Tunnelling through a barrier collapsed by a donor sheet: a wrong attempt and its repair

Student: My answer for an arsenic sheet under a NiGe/n-Ge contact is marked wrong, yet my barrier has the right height and the right width. Which line fails?

Lecturer: State your premises first.

Student: The metal fills x < 0 and the germanium x > 0. Fully ionised donors form a uniform sheet of areal density n_s at depth a. The model has no bias, no image force, and no charge from background donors or free electrons in the germanium. U(x) is the conduction band edge measured from the Fermi level, and U(0) = φ_B is the barrier height, a fixed energy. The sheet is placed at the depth where the band edge reaches the Fermi level, and behind it the band is flat, with U = 0.

The electron moves in a parabolic band of mass m, at the Fermi level, with no momentum along the interface. By transmission I mean the WKB factor without a prefactor,

T = exp(−G), G = (2/ħ) ∫ √(2mU(x)) dx, (1)

integrated over the region where U > 0. The elementary charge is q and the permittivity is ε = ε_r ε₀.

Lecturer: And your inputs?

Student: The sheet has n_s = 2.0 × 10¹³ cm⁻². For germanium ε_r = 16.2 (compiled value, Ioffe Institute). I assume φ_B = 0.6 eV and m = 0.12 electron masses, so the results belong to this model contact.

The wrong attempt

Student: I wrote four lines.

Line A. The sheet and its countercharge on the metal form a capacitor with field q n_s/ε. The band edge therefore falls by φ_B over

a = εφ_B/(q² n_s) = 2.69 nm.

Line B. A Schottky barrier has the depletion profile

U(x) = φ_B (1 − x/a)².

Line C. With κ = √(2mφ_B)/ħ, equation (1) gives

G₁ = 2κ ∫₀ᵃ (1 − x/a) dx = κa.

Line D. Here κ = 1.37 nm⁻¹, so G₁ = 3.69 and T₁ = 0.0249. That is the wrong answer.

But G₁ is dimensionless, it grows with the barrier height, and it shrinks when I add donors. What could have warned me?

The symptom

Lecturer: Count the donors that your barrier contains. The electron energy U is −q times the electrostatic potential, up to a constant. For a volume density N(x) of ionised donors, Poisson's equation then reads

U″(x) = q² N(x)/ε. (2)

Integrate from the interface to a point behind all the donors, where U′ = 0:

−U′(0) = (q²/ε) ∫ N dx. (3)

The slope at the interface thus measures the number of donors per unit area. What is your slope?

Student: Line B gives −U′(0) = 2φ_B/a, and by line A that is 2q² n_s/ε.

Lecturer: So line B has an interface field of 0.447 V/nm, while line A used 0.223 V/nm. Your barrier needs 4.0 × 10¹³ donors per cm², twice what you put in.

Student: How can twice the charge give the same drop φ_B?

Lecturer: Multiply (2) by x and integrate by parts, with U and U′ zero behind the donors:

φ_B = (q²/ε) ∫ x N dx. (4)

The drop fixes the product of the donor count and the mean depth. A count of 2n_s at mean depth a/2 gives the same product as n_s at depth a. That is why checking the height and the width could not expose the mistake.

The faulty line

Lecturer: It is line B. Put that parabola into (2) and you get a constant density,

N = 2εφ_B/(q² a²) = 2n_s/a = 1.49 × 10²⁰ cm⁻³,

throughout 0 < x < a. You borrowed the profile of uniform doping for a layer that your premises leave empty of charge. Lines C and D then evaluate the wrong barrier correctly.

The mended derivation

Student: Then I start from N = n_s δ(x − a). Between the metal and the sheet, (2) gives U″ = 0, so U is a straight line. Across the sheet its slope jumps by q² n_s/ε, and behind the sheet the slope is zero. In front of the sheet, therefore,

U(x) = φ_B − q² n_s x/ε.

Setting U(a) = 0 returns line A, and U(x) = φ_B (1 − x/a). Equation (1) becomes

G = 2κ ∫₀ᵃ √(1 − x/a) dx = (4/3) κa. (5)

Lecturer: Now insert κ and a:

T = exp[−4ε √(2m) φ_B^(3/2)/(3ħ q² n_s)]. (6)

This holds under your premises, including the placement of the sheet at a = εφ_B/(q² n_s). For your inputs, G = 4.92 and T = 0.00728.

Student: I could have rescued the parabola instead. Stretch it to U = φ_B (1 − x/(2a))². Its interface slope is −φ_B/a, so it passes your donor count, and it gives G₂ = 2κa. Why is that not as good?

Lecturer: It satisfies (3) and (4), but by (2) it spreads the donors evenly from the interface to depth 2a. It solves a different problem.

The plot below shows the three profiles for φ_B = 0.6 eV and n_s = 2.0 × 10¹³ cm⁻², with the sheet at a = 2.69 nm. Your first parabola shares both end points with the straight line, but it starts twice as steeply and runs below it, so its exponent is too small. The stretched parabola starts with the correct slope, but it stays above the line and reaches the Fermi level only at 2a, so its exponent is too large.

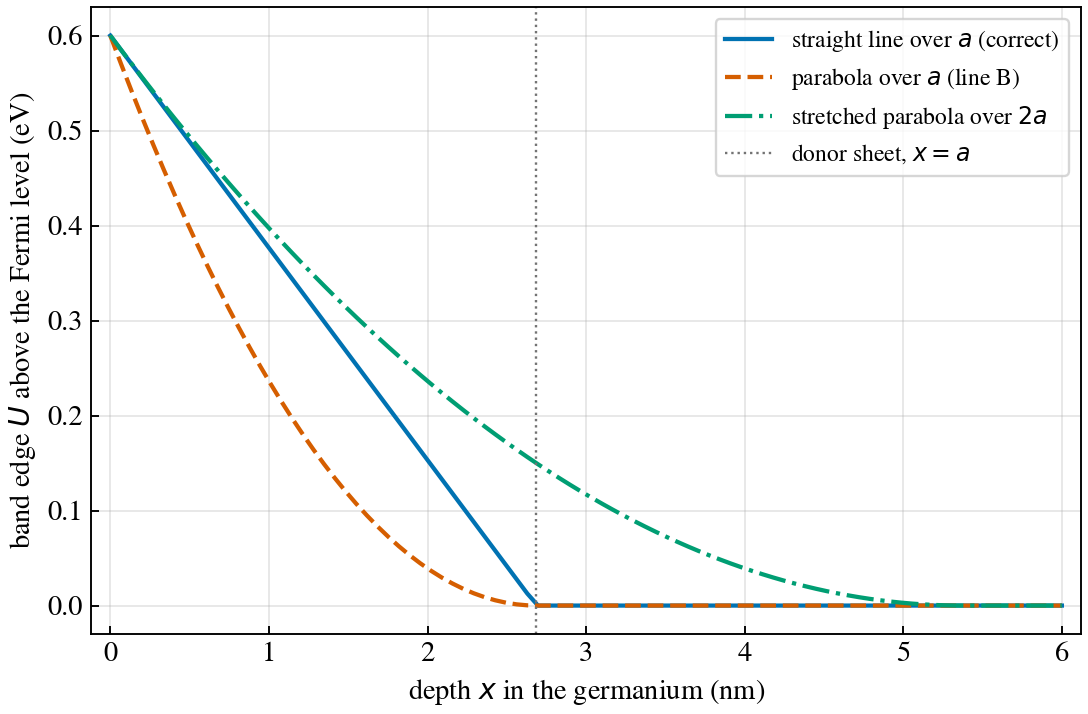

Student: Then your answer hangs on a sheet of zero thickness. Give the arsenic some width and the curvature comes back.

Lecturer: It comes back inside the doped layer. Spread the same n_s evenly over a thickness w centred on a, and write s = w/(2a), with 0 < s ≤ 1. The count and the mean depth are unchanged, so the straight line still holds up to x = a − w/2. That stretch contributes (4/3)κa (1 − s^(3/2)) to the exponent.

Inside the layer, (2) with U = U′ = 0 at the far edge gives

U(x) = φ_B (a + w/2 − x)²/(2aw),

which contributes 2κa s^(3/2). The sum is

G(s) = (4/3) κa [1 + s^(3/2)/2]. (7)

As s → 0 you recover (5), and at s = 1 you reach your stretched parabola. For an assumed thickness of 1 nm, s = 0.186: the exponent rises by 4.0 percent, and the transmission falls by a factor of 1.22. Any such broadening raises the exponent above (4/3)κa, so no thickness produces your first answer, κa.

The size of the error

Student: For this contact, then, the three profiles give:

Straight line over a (correct): G = 4.92, T = 0.00728.

Parabola over a (wrong): G₁ = 3.69, T₁ = 0.0249.

Parabola over 2a (wrong for a sheet): G₂ = 7.38, T₂ = 6.21 × 10⁻⁴.

Lecturer: Your first parabola lies below the straight line, since (1 − x/a)² < 1 − x/a for 0 < x < a. Its exponent is 3/4 of the correct one, so it overestimates the transmission by

T₁/T = exp(κa/3) = 3.42.

The stretched parabola has 3/2 of the correct exponent and underestimates the transmission by

T/T₂ = exp(2κa/3) = 11.7.

Student: The mass was assumed anyway. Could I not absorb my first error in it?

Lecturer: Replacing m by 16m/9, or 0.213 electron masses, would turn G₁ into G. But the mass does not enter (3), so your barrier would still contain twice the donors.

Nor can you absorb the error in a constant prefactor, because κa varies as 1/n_s. Halve the density to 1.0 × 10¹³ cm⁻² and place the sheet at its new depth of 5.37 nm. The overestimate is then squared, from a factor of 3.42 to a factor of 11.7.